\section*{Premises and conventions}

I want the slowest quench that leaves a melt glassy, and the thickest layer that can be quenched. The system is a model phase-change memory layer: a molten film between two flat metal electrodes, which must solidify as a glass. $T$ is absolute temperature, $T_l$ the liquidus temperature, $k$ Boltzmann's constant, and cooling rates are positive. Time starts when the melt leaves $T_l$. I call the layer glassy if the crystallised volume fraction does not exceed a chosen small value $X$ in any plane parallel to the electrodes.

My premises on crystallisation are these.
\begin{itemize}
\item Nuclei appear independently and at random in the untransformed melt, with rate $I(T)$ per volume and time. This rate takes its steady value at the current temperature.
\item A crystal starts with zero radius and grows as a sphere with velocity $U(T)$, the same for all crystals, until it meets another.
\item Melt and crystal have equal density, and crystals do not dissolve.
\end{itemize}

\section*{Crystallised fraction}

I allow fictitious nuclei in regions that are already crystalline. Such a nucleus lies inside a sphere of some radius $r$. When both radii have grown by a further $\delta$, every point of the fictitious sphere is within $r+\delta$ of the older centre. The fictitious sphere therefore adds nothing to the transformed region, and all nuclei can be treated as one Poisson process in space and time.

A fixed point is still liquid at time $t$ if no nucleus has reached it. A nucleus born at $t'$ reaches it if it was born within the distance $\int_{t'}^{t}U\,dt''$. The expected number of nuclei that reach the point is
\begin{equation}
Y(t)=\frac{4\pi}{3}\int_0^t I(t')\left[\int_{t'}^{t}U(t'')\,dt''\right]^3dt' .
\label{eq:Y}
\end{equation}
The Poisson probability of no such nucleus is $e^{-Y}$, so the crystallised fraction is $1-e^{-Y}$. At constant temperature both rates leave the integrals, and $\int_0^t(t-t')^3dt'=t^4/4$ gives
\begin{equation}
1-e^{-Y}=1-\exp\left(-\frac{\pi}{3}IU^3t^4\right).
\label{eq:iso}
\end{equation}
I define $Y_c=-\ln(1-X)$. Solving (\ref{eq:iso}) for the time at which the fraction equals $X$ gives the time-temperature-transformation (TTT) curve,
\begin{equation}
t_X(T)=\left[\frac{3Y_c}{\pi I(T)U(T)^3}\right]^{1/4}.
\label{eq:ttt}
\end{equation}
Its nose $(T_n,t_n)$ is the point of shortest time, which is the maximum of $IU^3$.

\section*{Rates and the position of the nose}

To locate the nose I need $I(T)$ and $U(T)$. Let $\Delta h$ be the heat of fusion per volume. I take it and the entropy of fusion as independent of temperature. The free-energy gain per volume then vanishes linearly at $T_l$:
\begin{equation}
\Delta g=\Delta h\,(1-T/T_l).
\end{equation}
A spherical crystal of radius $r$ with constant interface energy $\sigma$ costs the work $4\pi r^2\sigma-\tfrac{4\pi}{3}r^3\Delta g$. The derivative vanishes at $r^*=2\sigma/\Delta g$, where the work has its maximum
\begin{equation}
W^*=\frac{16\pi\sigma^3}{3\Delta g^2}.
\end{equation}

For the atomic mobility I take the Vogel--Fulcher--Tammann form $m=\exp[-b/(T-T_V)]$ for $T>T_V$, and $m=0$ at and below $T_V$. With attempt frequency $\nu$ and volume $v$ per atom, I take one nucleation site per atom:
\begin{equation}
I=\frac{\nu}{v}\,m\,e^{-W^*/kT}.
\end{equation}
At the growing interface an atom joins the crystal at the rate $\nu m$. Detailed balance reduces the reverse rate by $e^{-v\Delta g/kT}$. With a step $v^{1/3}$ per atom the net velocity is
\begin{equation}
U=\nu v^{1/3}m\left(1-e^{-v\Delta g/kT}\right).
\end{equation}

In the reduced temperature $x=T/T_l$, with $x_V=T_V/T_l$, I collect the parameters in
\begin{equation}
A=\frac{b}{T_l},\qquad B=\frac{16\pi\sigma^3}{3\Delta h^2kT_l},\qquad S=\frac{v\Delta h}{kT_l}.
\end{equation}
Apart from a constant,
\begin{equation}
\ln(IU^3)=-\frac{4A}{x-x_V}-\frac{B}{x(1-x)^2}+3\ln\left(1-e^{-S(1-x)/x}\right).
\end{equation}
I differentiate each term, multiply by $x^2$, and set the sum to zero. The nose obeys
\begin{equation}
\frac{4Ax^2}{(x-x_V)^2}=\frac{B(3x-1)}{(1-x)^3}+\frac{3S}{e^{S(1-x)/x}-1}.
\label{eq:nose}
\end{equation}

The left side falls with $x$ on $x_V<x<1$, because $x/(x-x_V)$ falls. On the right, the first term has the derivative $6Bx/(1-x)^4>0$. The second rises because its exponent falls. The left side diverges at $x_V$ and the right side at $1$. There is thus one root $x_n=T_n/T_l$. Below it $IU^3$ rises with temperature and above it $IU^3$ falls, so the root is the maximum.

The same argument applies to $I$ alone and to $U$ alone. Each has a single maximum, at $x_I$ and $x_U$, given by
\begin{equation}
\frac{Ax_I^2}{(x_I-x_V)^2}=\frac{B(3x_I-1)}{(1-x_I)^3},\qquad
\frac{Ax_U^2}{(x_U-x_V)^2}=\frac{S}{e^{S(1-x_U)/x_U}-1}.
\label{eq:peaks}
\end{equation}
I now add the premise $x_I\le x_U$: nucleation peaks at a lower temperature than growth. It can be checked from (\ref{eq:peaks}) for any set of parameters.

\section*{From an isothermal curve to a quench}

The TTT curve belongs to constant temperature, whereas a quench runs through all temperatures. I therefore need a bound on (\ref{eq:Y}) for a path on which the temperature never rises. Let $T'$ be the temperature at which a nucleus is born and $T''\le T'$ a later temperature at which it grows. Write $I_n$ and $U_n$ for the rates at the nose. I claim
\begin{equation}
I(T')\,U(T'')^3\le I_nU_n^3 .
\label{eq:lemma}
\end{equation}
Let $T_I=x_IT_l$ and $T_U=x_UT_l$. Three cases cover everything.
\begin{itemize}
\item If $T'\le T_U$, growth at $T''$ is no faster than at $T'$. The product is at most $I(T')U(T')^3$.
\item If $T'>T_U$ and $T''\ge T_I$, nucleation at $T'$ is no faster than at $T''$. The product is at most $I(T'')U(T'')^3$.
\item If $T'>T_U$ and $T''<T_I$, then $I(T')\le I(T_I)$ and $U(T'')\le U(T_I)$. The product is at most $I(T_I)U(T_I)^3$.
\end{itemize}
Each bound has both rates at one temperature, so it cannot exceed the maximum $I_nU_n^3$. This proves (\ref{eq:lemma}).

In (\ref{eq:Y}) I move $I(t')^{1/3}$ into the inner integral. By (\ref{eq:lemma}) the integrand there is at most $(I_nU_n^3)^{1/3}$, and hence
\begin{equation}
Y(t)\le\frac{\pi}{3}I_nU_n^3t^4=Y_c\left(\frac{t}{t_n}\right)^4 .
\label{eq:bound}
\end{equation}
The crystallised fraction cannot exceed $X$ before the time $t_n$ on any such cooling path. This is what the isothermal nose says about a quench.

\section*{Critical cooling rate}

For linear cooling, $T=T_l-Rt$. The melt reaches $T_n$ at the time $t_n$ if
\begin{equation}
R=R_n=\frac{T_l-T_n}{t_n}.
\label{eq:Rn}
\end{equation}
This is the nose estimate of the critical cooling rate. By (\ref{eq:bound}), a melt cooled at $R_n$ or faster arrives at $T_n$ with a fraction of at most $X$. Crystals can still form and grow between $T_n$ and $T_V$, so (\ref{eq:Rn}) alone does not settle the final fraction. A rate that does so follows when the melt reaches $T_V$ within $t_n$:
\begin{equation}
R_V=\frac{T_l-T_V}{t_n}.
\end{equation}

The critical rate $R_c$ of the whole linear quench follows from (\ref{eq:Y}) directly. I replace each $dt$ by $-dT/R$. Four time integrations give the factor $R^{-4}$, and setting $Y=Y_c$ at $T_V$ yields
\begin{equation}
R_c^4=\frac{4\pi}{3Y_c}\int_{T_V}^{T_l}I(T')\left[\int_{T_V}^{T'}U(T'')\,dT''\right]^3dT' .
\label{eq:Rc}
\end{equation}
The bound (\ref{eq:bound}) gives $R_c\le R_V$. Comparing $R_c$ with $R_n$ requires the integral, which I evaluate for the model below. Both $R_n$ and $R_c$ scale as $Y_c^{-1/4}$. A fraction criterion sixteen times stricter, in terms of $Y_c$, doubles both rates.

\section*{Thickness that can be quenched}

Now the cooling is set by heat conduction. The film fills $0<z<L$ and is wide compared with $L$. It starts at the uniform temperature $T_l$, and for $t>0$ its faces are held at $T_0<T_V$. The thermal diffusivity $D$ is constant and I neglect the heat released by crystallisation. I also treat crystallisation as local: each plane follows (\ref{eq:Y}) with its own temperature history.

With $\varphi=(T-T_0)/(T_l-T_0)$, the heat equation has the sine series
\begin{equation}
\varphi=\sum_{k=0}^{\infty}\frac{4}{(2k+1)\pi}\sin\frac{(2k+1)\pi z}{L}\;e^{-(2k+1)^2\pi^2Dt/L^2}.
\label{eq:series}
\end{equation}
The coefficients are the sine coefficients of the constant initial value 1.

I need two properties of this solution. First, no plane ever warms: $\varphi$ after a short time $\epsilon$ is nowhere above its initial value 1. The comparison principle then keeps $\varphi(z,t+\epsilon)\le\varphi(z,t)$. Secondly, the midplane is the hottest plane. In the half $0<z<L/2$ the gradient $\partial\varphi/\partial z$ obeys the heat equation. It is zero at the midplane by symmetry, non-negative at the cold face, and non-negative initially, so it stays non-negative.

At the midplane the sines equal $(-1)^k$. The series alternates with terms of falling size, so its first term is an upper bound:
\begin{equation}
\varphi_{\rm mid}(t)\le\frac{4}{\pi}e^{-\pi^2Dt/L^2}.
\end{equation}
I require this bound to equal the reduced value of a target temperature $T_*$ at $t=t_n$. Then every plane has reached $T_*$ by $t_n$, and the thickness is
\begin{equation}
L_*=\pi\left[\ln\frac{4(T_l-T_0)}{\pi(T_*-T_0)}\right]^{-1/2}\sqrt{Dt_n}.
\label{eq:L}
\end{equation}
The choice $T_*=T_n$ gives the nose estimate $L_n$. The choice $T_*=T_V$ gives a thickness $L_V$ for which (\ref{eq:bound}) guarantees a glass in every plane at the end of the quench.

The form $\sqrt{Dt_n}$ also holds for the maximum thickness $L_{\max}$ itself. The temperature in (\ref{eq:series}) depends on time through $F=Dt/L^2$ and on position through $z/L$. Changing from $t$ to $F$ in (\ref{eq:Y}) produces the factor $(L^2/D)^4$ and leaves an integral free of $L$ and $D$. Setting the largest $Y$ in the film equal to $Y_c$, which is proportional to $t_n^4$, gives
\begin{equation}
L_{\max}=C\sqrt{Dt_n},
\end{equation}
where $C$ does not depend on $L$, $D$ or $X$. Since $t_n\propto Y_c^{1/4}$, the thickness scales as $Y_c^{1/8}$.

I can enclose $C$. From below, $L_{\max}\ge L_V$. From above, the criterion holds for every plane, so the crystallised fraction at the midplane must not exceed $X$. Hence $L_{\max}\le L_m$ with
\begin{equation}
L_m=\sqrt{Dt_n}\left\{4\int\frac{I}{I_n}\left[\int_{F'}\frac{U}{U_n}\,dF\right]^3dF'\right\}^{-1/8}.
\label{eq:Lm}
\end{equation}
Here the rates follow the midplane temperature. The integrals run until that temperature reaches $T_V$. Leaving out part of either range lowers the integral and raises $L_m$, so the upper bound survives such a cut.

\section*{Numerical illustration: a model memory layer}

The criterion is $X=$ 10⁻⁶, and the electrodes hold the faces at $T_0=$ 300 K. All material parameters are assumed values of the model:
\begin{itemize}
\item $T_l=$ 900 K, $T_V=$ 320 K and $b=$ 2000 K;
\item $\sigma=$ 0.1 J/m$^2$ and $\Delta h=$ 8 × 10⁸ J/m$^3$;
\item $v=$ 0.03 nm$^3$ and $\nu=$ 10¹³ s$^{-1}$;
\item $D=$ 0.3 mm$^2$/s.
\end{itemize}

They give $A=$ 2.22, $B=$ 2.11 and $S=$ 1.93. The root of (\ref{eq:nose}) is $x_n=$ 0.641, or $T_n=$ 577 K. The separate maxima from (\ref{eq:peaks}) are $x_I=$ 0.560 and $x_U=$ 0.878, in the order that the bound requires.

At the nose the nucleation rate is 1.19 × 10²⁷ m$^{-3}$s$^{-1}$ and the growth velocity is 0.849 m/s. Equation (\ref{eq:ttt}) then gives
\begin{equation}
t_n=\left[\frac{3Y_c}{\pi I_nU_n^3}\right]^{1/4},
\end{equation}
which is 6.02 ns. A crystal born at the start of an isothermal hold at $T_n$ grows to the radius $U_nt_n=$ 5.11 nm in this time. The critical radius $r^*$ is 0.696 nm, which is smaller, as the premise of zero initial radius needs.

The nose estimate of the critical cooling rate is $R_n=$ 5.37 × 10¹⁰ K/s. The rate that guarantees a glass is $R_V=$ 9.63 × 10¹⁰ K/s. The integral (\ref{eq:Rc}) gives $R_c=$ 8.03 × 10⁹ K/s, which is 0.150 of $R_n$. In this model the nose estimate therefore lies on the safe side for linear cooling: the melt spends just part of the quench near temperatures where nucleation and subsequent growth are both effective.

The comparison of $R_c$ with $R_n$ is drawn here on the TTT curve (\ref{eq:ttt}) for $X=$ 10⁻⁶ and the model parameters above, with the time at which each linear quench reaches the temperature $T$. The quench at $R_n$ meets the isothermal curve at the nose. The quench at $R_c$ reaches $T_n$ only after 40.3 ns and lies above the isothermal curve over a range of temperatures around the nose, although its final crystallised fraction is just $X$.

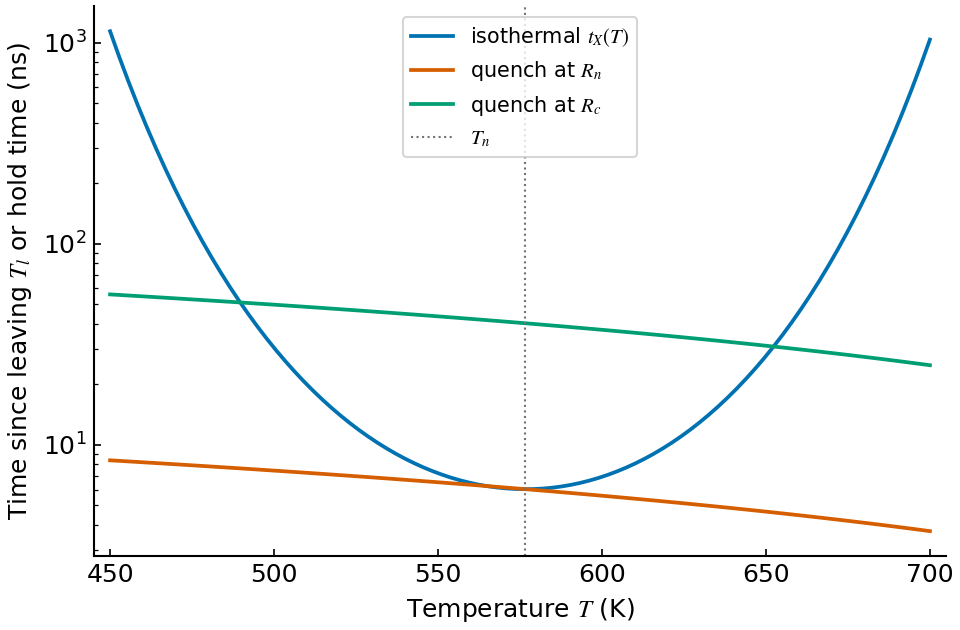

For the thickness, the diffusion length $\sqrt{Dt_n}$ is 42.5 nm. Equation (\ref{eq:L}) gives $L_n=$ 133 nm as the nose estimate and $L_V=$ 70.0 nm as the guaranteed thickness. For (\ref{eq:Lm}) I use the variable $p=e^{-\pi^2F}$ and keep the nuclei born between $p=$ 0.75 and $p=$ 0.36, with their growth from $p=$ 0.36 down to $p=$ 0.03. The inner integral is then the same for all these nuclei, and the double integral becomes a product of two single ones. This gives $L_m=$ 385 nm. The maximum glassy thickness of the model layer is thus enclosed by
\begin{equation}
L_V\le L_{\max}\le L_m,
\end{equation}
and the constant $C$ lies between 1.65 and 9.07. The nose estimate $L_n$ falls inside this interval.